\section*{Charge variance of a photodiode saturated by overflow}

When thermionic overflow of ideality one balances photogeneration, the stored electron number has variance $k_BTC/q^2$, independent of photocurrent, provided $k_BTC/q^2\gg1$ and the mean stored number is much larger than $\sqrt{k_BTC/q^2}$. One storage node with two transitions shows this without linearisation.

\subsection*{Model}

A node of constant capacitance $C$ at temperature $T$ holds $n=0,1,2,\dots$ electrons; $q$ is the elementary charge. A steady photocurrent $I$ adds electrons as a Poisson process of rate $g=I/q$. Overflow removes them singly and without memory into a drain that returns none. Ideality one means that each stored electron lowers the escape barrier by the full $q^2/C$. The escape rate is therefore
\begin{equation}
r(n)=r_0\,e^{n/N}\quad(n\ge1),\qquad N=\frac{k_BTC}{q^2},
\end{equation}
with constant $r_0$ and $r(0)=0$. We count electrons in the stationary state, with the light on.

\subsection*{Solution}

No probability flows below $n=0$, so the stationary flow between each pair of neighbouring states vanishes: $gP_n=r(n+1)P_{n+1}$. Iteration gives
\begin{equation}
P_n=P_0\left(\frac{g}{r_0}\right)^{n}e^{-n(n+1)/2N}
=\frac{1}{Z}\,e^{-(n-\mu)^2/2N},\qquad
\mu=N\ln\frac{g}{r_0}-\frac12 .
\end{equation}
This is a Gaussian on the non-negative integers, and the photocurrent enters through its centre $\mu$. Differentiating $Z=\sum_{n\ge0}e^{-(n-\mu)^2/2N}$ yields
\begin{equation}
\langle n\rangle=\mu+N\frac{\partial\ln Z}{\partial\mu},\qquad
\mathrm{Var}\,n=N+N^2\frac{\partial^2\ln Z}{\partial\mu^2}.
\end{equation}
For $\mu>0$, extending the sum to negative $n$ adds rapidly decreasing terms, each below $e^{-\mu^2/2N}$. Poisson's summation formula turns the extended sum into
\begin{equation}
\sqrt{2\pi N}\left[1+2\sum_{k=1}^{\infty}e^{-2\pi^2k^2N}\cos(2\pi k\mu)\right].
\end{equation}
The dependence of $Z$ on $\mu$ is thus suppressed by the factors $e^{-\mu^2/2N}$ and $e^{-2\pi^2N}$. In the limit $\mu\gg\sqrt N$, $N\gg1$,
\begin{equation}\label{eq:overflow-variance}
\langle n\rangle=\mu,\qquad \mathrm{Var}\,n=\frac{k_BTC}{q^2}.
\end{equation}

\subsection*{Comparison with the linearised statement}

For a smooth increasing escape rate, define $n_*$ by $r(n_*)=g$ and linearise in $x=n-n_*$:
\begin{equation}
\dot x=-\frac{x}{\tau}+\xi,\qquad \frac1\tau=r'(n_*),\qquad
\langle\xi(t)\xi(t')\rangle=2g\,\delta(t-t').
\end{equation}
The two independent Poisson streams each contribute $g$ to the noise strength. The stationary variance is
\begin{equation}
\langle x^2\rangle=2g\int_0^\infty e^{-2t/\tau}\,dt=g\tau .
\end{equation}
For ideality $\eta$, meaning $r\propto e^{n/\eta N}$, we get $\tau=\eta N/g$ and $\langle x^2\rangle=\eta N$. The photocurrent cancels because noise strength and restoring rate are both proportional to $g$. At $\eta=1$ this reproduces the variance in Eq.~\eqref{eq:overflow-variance}, while the linearised mean $n_*=N\ln(g/r_0)$ exceeds $\mu$ by half an electron.

\subsection*{Numbers}

Take $C$ = 20 fF, $T$ = 300 K and an assumed $r_0$ = 1 s$^{-1}$. Then $N$ = 3227, and the model's standard deviation is 56.8 electrons at each current below. The suppression exponents are large: $2\pi^2N$ = 63701, and $\mu^2/2N$ = 395023 at the lowest current.

\begin{center}
\begin{tabular}{ccccc}
\hline
$I$ (pA) & $\mu$ & $\sqrt\mu$ & $N/\mu$ & $\tau$ ($\mu$s)\\
\hline
1 & 50493 & 225 & 0.0639 & 517\\
10 & 57924 & 241 & 0.0557 & 51.7\\
100 & 65355 & 256 & 0.0494 & 5.17\\
\hline
\end{tabular}
\end{center}

Without overflow, an initially empty node collects a Poisson count, whose standard deviation at the same mean would be $\sqrt\mu$. Saturation multiplies the variance by $N/\mu\simeq1/\ln(g/r_0)$, so photon shot noise collapses when $\ln(g/r_0)\gg1$. At 10 pA the model's noise falls from 241 to 56.8 electrons.

The plot below compares the two standard deviations as functions of the photocurrent, for $C$ = 20 fF, $T$ = 300 K and $r_0$ = 1 s$^{-1}$. The Poisson value $\sqrt\mu$ rises slowly, because the mean stored number grows logarithmically with $I$, while the noise of the saturated node stays at $\sqrt N$ = 56.8 electrons.

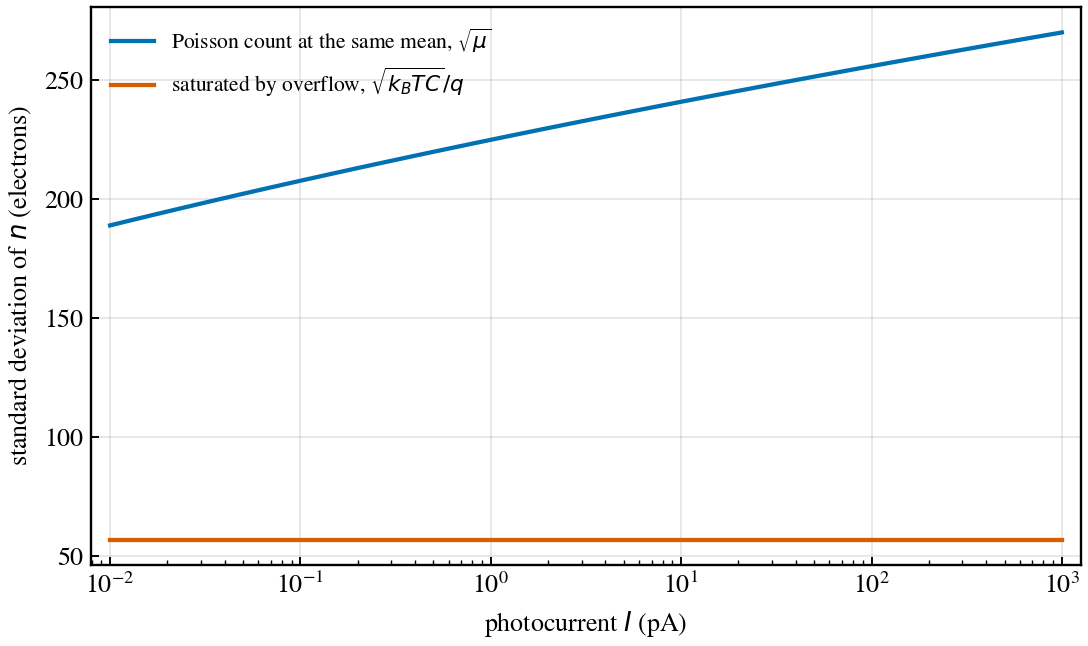

